# Lattice rotation across a tetragonal 90° twin wall

**Result.** Two stress-free tetragonal domains with $c>a$, joined coherently on a {101} plane, have polar axes that deviate from a right angle by

$$\delta = 2\arctan\frac{c}{a}-\frac{\pi}{2}.$$

One square cell, cut along its diagonal, is enough to derive this.

## Model: two half cells

Let $x$ and $z$ span the plane of the two polar axes. The third axis has length $a$ in both domains and is common to them. Take a square cell with corner indices $(0,0)$, $(1,0)$, $(1,-1)$, $(0,-1)$ and cut it from $(0,0)$ to $(1,-1)$. The cut is the trace of the wall.

- **Half 1** has its polar edge $c$ along $z$ and its edge $a$ along $x$.
- **Half 2**, before any rotation, has $c$ along $x$ and $a$ along $z$.

Both halves are right triangles with legs $a$ and $c$, so their hypotenuses are equally long. Their directions differ:

$$\mathbf t_1=(a,-c),\qquad \mathbf t_2=(c,-a).$$

If the halves are pinned together at $(0,0)$, their far corners miss each other by $\sqrt2\,(c-a)$. Turning half 2 closes this gap.

After closure the two $c$ edges meet at $(0,0)$. Each makes the angle $\arctan(a/c)$ with the shared diagonal, from opposite sides, so the corner angle is

$$2\arctan\frac{a}{c}=\frac{\pi}{2}-\delta .$$

Half 2 has therefore turned clockwise by $\delta$ (with $x$ to the right and $z$ up):

$$R=\begin{pmatrix}\cos\delta&\sin\delta\\-\sin\delta&\cos\delta\end{pmatrix},\qquad R\,\mathbf t_2=\mathbf t_1,$$

$$\sin\delta=\frac{c^2-a^2}{c^2+a^2},\qquad \cos\delta=\frac{2ac}{c^2+a^2}.$$

**Sign convention.** The undirected axes cross at the acute angle $\pi/2-\delta$. Polarisations directed along $+z$ in domain 1 and along $R\hat{\mathbf x}$ in domain 2 enclose $\pi/2+\delta$. If their magnitudes are equal, their components normal to the wall are equal too, so the wall carries no bound charge.

## Numbers

For a model ferroelectric film, assume $a=$ 0.40 nm and $c=$ 0.42 nm.

| Quantity | Value |
|---|---|
| $c/a$ | 1.05 |
| Gap before rotation | 28.3 pm |
| $\delta$ | 2.79° |
| Angle between directed polarisations | 92.79° |
| Linear estimate $c/a-1$, in degrees | 2.86° |

## From two half cells to two domains

Let $A_1=\mathrm{diag}(a,c)$ and $A_2=\mathrm{diag}(c,a)$ turn the indices $(m,n)$ into positions in the two unrotated lattices. Inserting $\sin\delta$ and $\cos\delta$ gives

$$RA_2-A_1=\sin\delta\begin{pmatrix}a\\-c\end{pmatrix}\begin{pmatrix}1&1\end{pmatrix}.$$

The two lattices thus differ in position by $(m+n)\sin\delta\,\mathbf t_1$. This vanishes at every point with $m+n=0$, which is the whole {101} wall. The rotation that closes one cell closes the entire wall, and $\delta$ does not depend on domain size.

## Small tetragonality

With $\varepsilon=c/a-1$, expansion about $\varepsilon=0$ gives

$$\delta=\varepsilon-\frac{\varepsilon^2}{2}+O(\varepsilon^3)\quad\text{(radians)}.$$

The leading term is the linear estimate in the table. For the model film it exceeds the closed-form angle by 2.5 %, in line with the negative second-order term.

How does the linear estimate depart from the closed-form angle as the tetragonality grows? The plot shows both against $c/a$, with a vertical line at the model film's ratio of 1.05. The curves start together at $c/a=1$ and still nearly coincide at the film, but beyond it the linear estimate rises visibly above $\delta$.

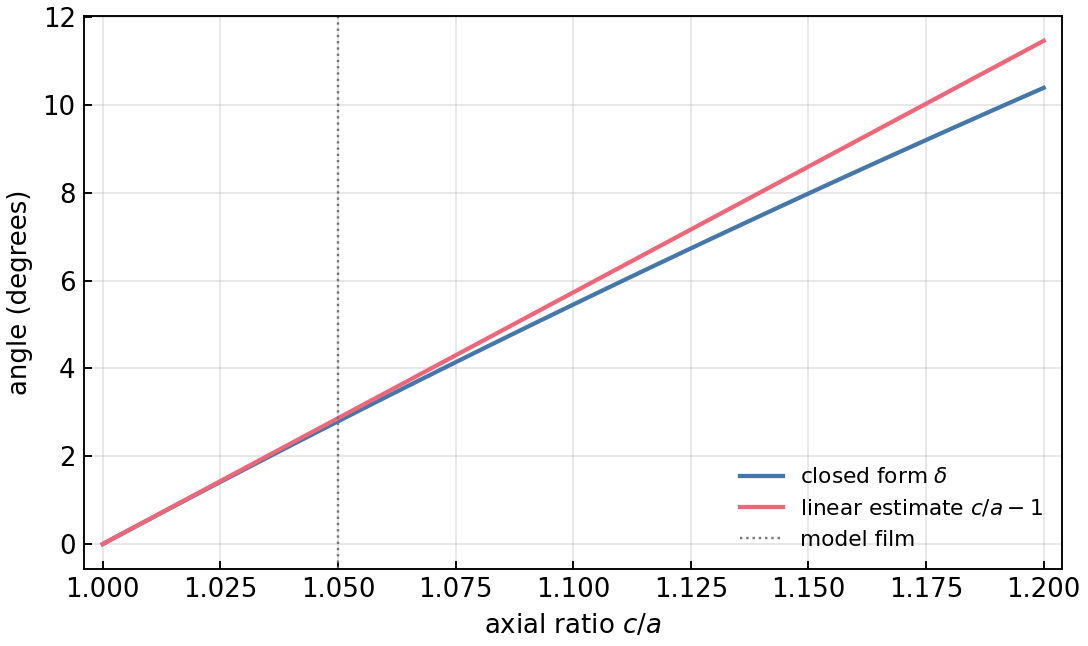

